# Cycle-averaged ambipolar and pressure heating of electrons

The coordinate $x$ points from the plasma core toward an electrode. The electrons have density $n$, drift velocity $u$ and flux $\Gamma=nu$. The elementary charge $e$ is positive, the electron temperature $T$ is in volts, and the scalar pressure is $p=enT$. A positive power density means that the field gives energy to the electrons. Angle brackets denote the average over one period of the lower drive frequency, and the discharge is periodic in this time.

## Problem 1: Isolate the pressure part of the power

**Task.** Electrons collide with the gas at the momentum-transfer rate $\nu_m$. Find the part of their power density that comes from the pressure gradient, and separate the effect of the density gradient from that of the temperature gradient.

**Solution.** With the electron source left out of the momentum balance, it reads

$$m\frac{\partial \Gamma}{\partial t}+m\frac{\partial(\Gamma u)}{\partial x}=-enE-\frac{\partial p}{\partial x}-m\nu_m\Gamma .$$

The electron current density is $-e\Gamma$, so the power density is $-e\Gamma E$. Multiplying the balance by $u$ and solving for this power gives

$$-e\Gamma E=u\left[m\frac{\partial \Gamma}{\partial t}+m\frac{\partial(\Gamma u)}{\partial x}\right]+u\frac{\partial p}{\partial x}+m\nu_m\Gamma u .$$

The three parts are the inertial, pressure and collisional powers. Inserting $p=enT$ and $u=\Gamma/n$ into the pressure part yields

$$P_p=\frac{\Gamma}{n}\frac{\partial(enT)}{\partial x}=e\Gamma T\,\frac{\partial\ln n}{\partial x}+e\Gamma\,\frac{\partial T}{\partial x}.$$

The first term is the power delivered by the field $E_a=-T\,\partial\ln n/\partial x$. This is the ambipolar field, and the term is called the ambipolar power. The second term is the temperature-gradient power.

## Problem 2: Average over the cycle

**Task.** Let $n(x)$ be static. Average $P_p$, and find the conditions under which the average vanishes.

**Solution.** Write $g(x)=d\ln n/dx$. Since $g$ does not depend on time, it leaves the average:

$$\langle P_p\rangle=e\langle\Gamma T\rangle\,g+e\left\langle\Gamma\frac{\partial T}{\partial x}\right\rangle .$$

Split both quantities into mean and modulation, $\Gamma=\bar\Gamma+\tilde\Gamma$ and $T=\bar T+\tilde T$. The averages of $\tilde\Gamma$ and $\tilde T$ are zero, so

$$\langle P_p\rangle=e\bar\Gamma\left(\bar T g+\frac{d\bar T}{dx}\right)+e\left(g\langle\tilde\Gamma\tilde T\rangle+\left\langle\tilde\Gamma\frac{\partial\tilde T}{\partial x}\right\rangle\right).$$

A temperature constant in time removes the second bracket. A zero mean flux removes the first. Under both conditions $\langle P_p\rangle=0$, however steep the density profile is.

For $\bar\Gamma=0$ the ambipolar part is $e g\langle\tilde\Gamma\tilde T\rangle$. Net ambipolar heating at a point therefore needs a density gradient and a temperature modulation correlated with the flux.

Modulation without correlation does not suffice. For $\tilde\Gamma=\Gamma_1\cos\omega t$ and $\tilde T=T_1\cos(\omega t-\delta)$,

$$\langle\tilde\Gamma\tilde T\rangle=\tfrac12\Gamma_1T_1\cos\delta ,$$

which is zero when the temperature lags by a quarter period.

## Problem 3: Find the temperature modulation for two frequencies

**Task.** The flux has zero mean and contains a fundamental and its second harmonic,

$$\tilde\Gamma=\Gamma_1\cos\omega t+\Gamma_2\cos(2\omega t+\theta).$$

Find $\tilde T$ and its correlation with the flux to leading order in the flux amplitudes.

**Solution.** Leave out the electron source inside the layer considered. Continuity with static $n$ then gives $\partial\Gamma/\partial x=0$, so $\tilde\Gamma$ is the same at each $x$. Leave out heat conduction too. The internal energy obeys

$$\frac{\partial}{\partial t}\left(\frac32 enT\right)+\frac{\partial}{\partial x}\left(\frac52 eT\Gamma\right)=u\frac{\partial p}{\partial x}+C,$$

where $C$ is frictional heating minus collisional loss.

Take a mean temperature $T_0$ that is uniform in $x$. To first order, the enthalpy term then drops out and the pressure term is $e\tilde\Gamma T_0g$. Frictional heating is of second order in the flux. Model the first-order change of the loss by a relaxation rate $\nu_\varepsilon$, so that $C$ contributes $-\tfrac32en\nu_\varepsilon\tilde T$. The result is

$$\frac{\partial\tilde T}{\partial t}+\nu_\varepsilon\tilde T=\frac{2T_0g}{3n}\,\tilde\Gamma .$$

With $\phi_1=\omega t$ and $\phi_2=2\omega t+\theta$, the periodic solution is

$$\tilde T=\frac{2T_0g}{3n}\sum_{k=1}^{2}\Gamma_k\,\frac{\nu_\varepsilon\cos\phi_k+k\omega\sin\phi_k}{\nu_\varepsilon^2+k^2\omega^2}.$$

Electrons moving up the density gradient are compressed and warm up. The cosine part is in phase with the flux and the sine part is in quadrature. Products of different harmonics average to zero, and each $\cos^2\phi_k$ averages to one half. Hence

$$\langle\tilde\Gamma\tilde T\rangle=\frac{T_0g}{3n}\,S,\qquad S=\sum_{k=1}^{2}\frac{\Gamma_k^2\,\nu_\varepsilon}{\nu_\varepsilon^2+k^2\omega^2}.$$

The relative phase $\theta$ has dropped out at this order.

Energy loss is essential to the correlation: at $\nu_\varepsilon=0$ the temperature is in quadrature with the flux and $S=0$. For one harmonic at fixed flux amplitude, the derivative of $\nu_\varepsilon/(\nu_\varepsilon^2+k^2\omega^2)$ with respect to $\nu_\varepsilon$ is positive below $\nu_\varepsilon=k\omega$ and negative above it. The correlation is therefore largest at $\nu_\varepsilon=k\omega$.

## Problem 4: Integrate the heating over a layer

**Task.** A layer of thickness $L$ has a varying density inside and zero density gradient at both ends. Find the local pressure power and its integral over the layer.

**Solution.** The ambipolar part is

$$e g\langle\tilde\Gamma\tilde T\rangle=\frac{eT_0S}{3}\,\frac{g^2}{n}\ge0 .$$

Because $\tilde\Gamma$ is uniform in $x$, the temperature-gradient part is

$$e\left\langle\tilde\Gamma\frac{\partial\tilde T}{\partial x}\right\rangle=e\frac{d}{dx}\langle\tilde\Gamma\tilde T\rangle=\frac{eT_0S}{3}\frac{d}{dx}\left(\frac gn\right)=\frac{eT_0S}{3}\left(\frac{1}{n}\frac{dg}{dx}-\frac{g^2}{n}\right).$$

Their sum is the local pressure power,

$$\langle P_p\rangle=\frac{eT_0S}{3n}\frac{dg}{dx}.$$

In a layer where the density rises, $g$ starts at zero, becomes positive and returns to zero. Its derivative takes both signs, so the layer contains a region of heating and a region of cooling.

The integral of the temperature-gradient part is proportional to the change of $g/n$ between the ends, which is zero. The power per unit area is thus

$$Q=\int_0^L\langle P_p\rangle\,dx=\frac{eT_0S}{3}\int_0^L\frac{g^2}{n}\,dx .$$

The ambipolar term supplies the net heating of the layer, while the temperature-gradient term redistributes it. The sign of the density step does not matter for the sign of $Q$.

## Problem 5: Put in an electronegative density profile

**Task.** Singly charged positive ions have density $n_+$, and negative ions have density $\alpha n$. Relate $g$ to these quantities. Then evaluate $Q$ for a smooth step from the core electron density $n_c$ to the edge value $n_s$.

**Solution.** Quasineutrality requires $n_+=n+\alpha n$, so

$$n=\frac{n_+}{1+\alpha},\qquad g=\frac{d\ln n_+}{dx}-\frac{d\ln(1+\alpha)}{dx}.$$

A fall of $\alpha$ toward the edge makes a positive contribution to $g$. The electron density rises toward the edge if $1+\alpha$ falls by a larger factor than $n_+$.

Introduce $v=\sqrt{n_c/n}$. Then $g=-2v'/v$, where the prime means $d/dx$, and

$$\frac{g^2}{n}=\frac{4v'^2}{n_c}.$$

Choose the model profile

$$v(x)=1-\frac{1-v_s}{2}\left(1-\cos\frac{\pi x}{L}\right),\qquad v_s=\sqrt{\frac{n_c}{n_s}} .$$

It runs from $1$ to $v_s$ and has zero slope at both ends, as Problem 4 requires. Since $\sin^2(\pi x/L)$ integrates to $L/2$,

$$\int_0^L\frac{g^2}{n}dx=\frac{\pi^2(1-v_s)^2}{2n_cL},\qquad Q=\frac{\pi^2eT_0S\,(1-v_s)^2}{6\,n_cL}.$$

The temperature modulation can be bounded as well. For $v_s<1$, $v\le1$ and $|v'|\le\pi(1-v_s)/(2L)$, so that $|g/n|=2v|v'|/n_c\le\pi(1-v_s)/(n_cL)$. The solution of Problem 3 then gives

$$\frac{|\tilde T|}{T_0}\le\frac{2\pi(1-v_s)}{3n_cL}\sum_{k=1}^{2}\frac{\Gamma_k}{\sqrt{\nu_\varepsilon^2+k^2\omega^2}} .$$

## Problem 6: Apply the result to an asymmetric O₂ discharge

**Task.** A model O₂ discharge is driven at 13.56 and 27.12 MHz. Its grounded electrode has an assumed area 2 times that of the powered electrode. One planar layer of the kind in Problem 5 lies in front of each electrode, with the electrode's area as its cross-section. Find the pressure heating in both layers, and find how strongly a nonzero mean flux would change it.

The following parameters are assumed:

- The mean electron temperature is 3 V, and the energy relaxation rate is 2 × 10⁷ $\mathrm{s^{-1}}$.
- At the powered side, the electron current density has an amplitude of 10 $\mathrm{A/m^2}$ at the lower frequency and 10 $\mathrm{A/m^2}$ at the upper one.
- The core has $n_+=$ 6 × 10¹⁵ $\mathrm{m^{-3}}$ and $\alpha=$ 5.
- The edge values and thicknesses are those in the table.

| Assumed layer data | Powered side | Grounded side |
|---|---:|---:|
| Edge $n_+$ ($\mathrm{m^{-3}}$) | 3 × 10¹⁵ | 2 × 10¹⁵ |
| Edge $\alpha$ | 0.2 | 0.25 |
| Thickness $L$ (mm) | 8 | 10 |

**Solution.** *Densities.* The core electron density is $n_c=n_+/(1+\alpha)=$ 1.00 × 10¹⁵ $\mathrm{m^{-3}}$. It rises to 2.50 × 10¹⁵ $\mathrm{m^{-3}}$ at the powered edge and to 1.60 × 10¹⁵ $\mathrm{m^{-3}}$ at the grounded edge. Although the positive-ion density falls outward, the electron density rises.

*Fluxes.* The amplitudes at the powered side are $\Gamma_k=J_k/e$. Let the electrons carry the same total rf current through both layers, with displacement current and side-wall current left out. The grounded-side amplitudes are then smaller by the factor $A_p/A_g$, and $S$ is smaller by its square.

*Heating with zero mean flux.* The formula of Problem 5 gives:

| Model result | Powered side | Grounded side |
|---|---:|---:|
| $v_s$ | 0.632 | 0.791 |
| Bound on $\lvert\tilde T\rvert/T_0$ | 0.104 | 0.0236 |
| $Q$ ($\mathrm{W/m^2}$) | 0.171 | 0.0111 |

Multiplying $Q$ by the area gives the total power $W$ of each layer:

$$\frac{W_g}{W_p}=\frac{A_p}{A_g}\,\frac{L_p}{L_g}\left(\frac{1-v_g}{1-v_p}\right)^2 ,$$

where $v_p$ and $v_g$ are the two values of $v_s$. The ratio is 0.130. The larger area of the grounded side does not compensate for its lower flux, because power per area scales with the flux squared.

The ambipolar and temperature-gradient parts of the pressure power are compared with their sum $\langle P_p\rangle$ across the powered-side layer, from the core at $x=0$ to the edge at $x=L$, for zero mean flux and the assumed parameters above. The sum is positive on the core side and negative near the edge. The ambipolar part is nowhere negative and supplies the net heating, while the temperature-gradient part changes sign and integrates to zero.

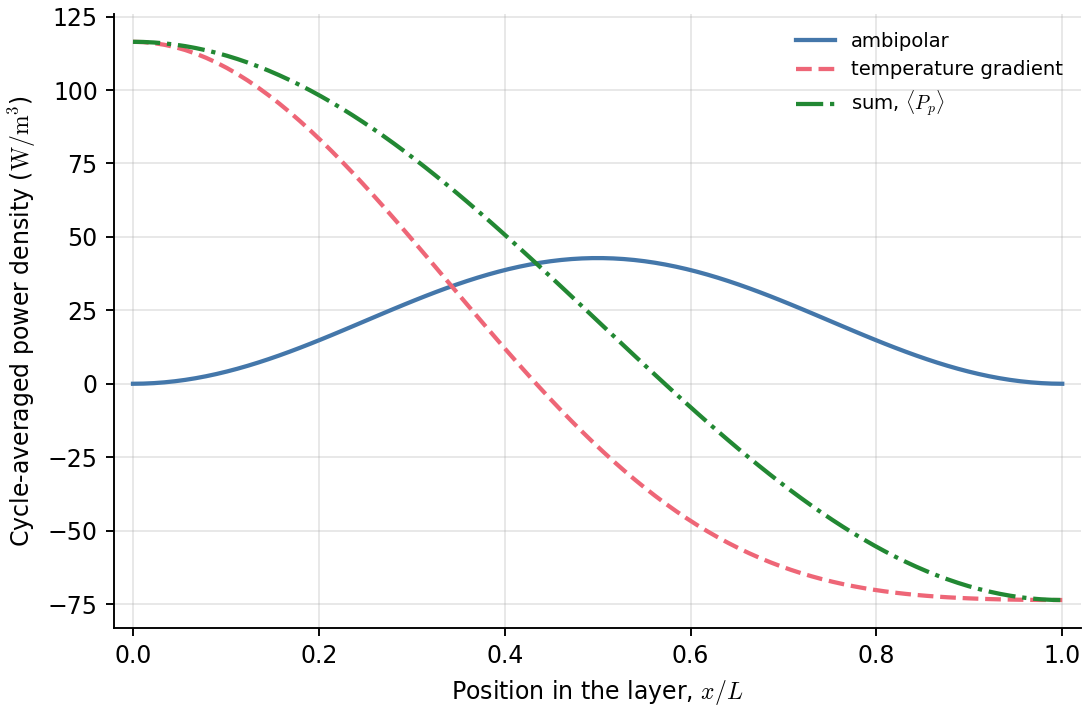

*Share of the two frequencies.* In either layer, the upper frequency contributes

$$\frac{Q_2}{Q_1}=\left(\frac{J_2}{J_1}\right)^2\frac{\nu_\varepsilon^2+\omega^2}{\nu_\varepsilon^2+4\omega^2}$$

times the heating of the lower one, here 0.260. The assumed relaxation rate lies below $\omega=$ 8.52 × 10⁷ $\mathrm{s^{-1}}$. According to Problem 3, a small increase of $\nu_\varepsilon$ at fixed current therefore raises both contributions.

*Effect of a mean flux.* With zero mean total current and singly charged ions, the mean electron flux is $\bar\Gamma=\bar\Gamma_+-\bar\Gamma_-$, the difference of the positive- and negative-ion fluxes. It vanishes where these are equal. Let $\bar\Gamma$ be uniform in the layer and of second order in the rf amplitude. To that order it adds, by Problem 2,

$$Q_0=e\bar\Gamma T_0\int_0^Lg\,dx=e\bar\Gamma T_0\ln\frac{n_s}{n_c}.$$

This term needs no temperature modulation. It equals $Q$ in the powered-side layer at the mean electron current density

$$e\bar\Gamma=\frac{Q}{T_0\ln(n_s/n_c)},$$

which is 0.0623 $\mathrm{A/m^2}$, or 0.623 % of the lower-frequency amplitude. A mean electron flux of this size toward the electrode doubles the pressure power of the layer, and the same flux toward the core cancels it. To attribute the pressure power to temperature modulation, one must therefore first subtract the mean-flux term.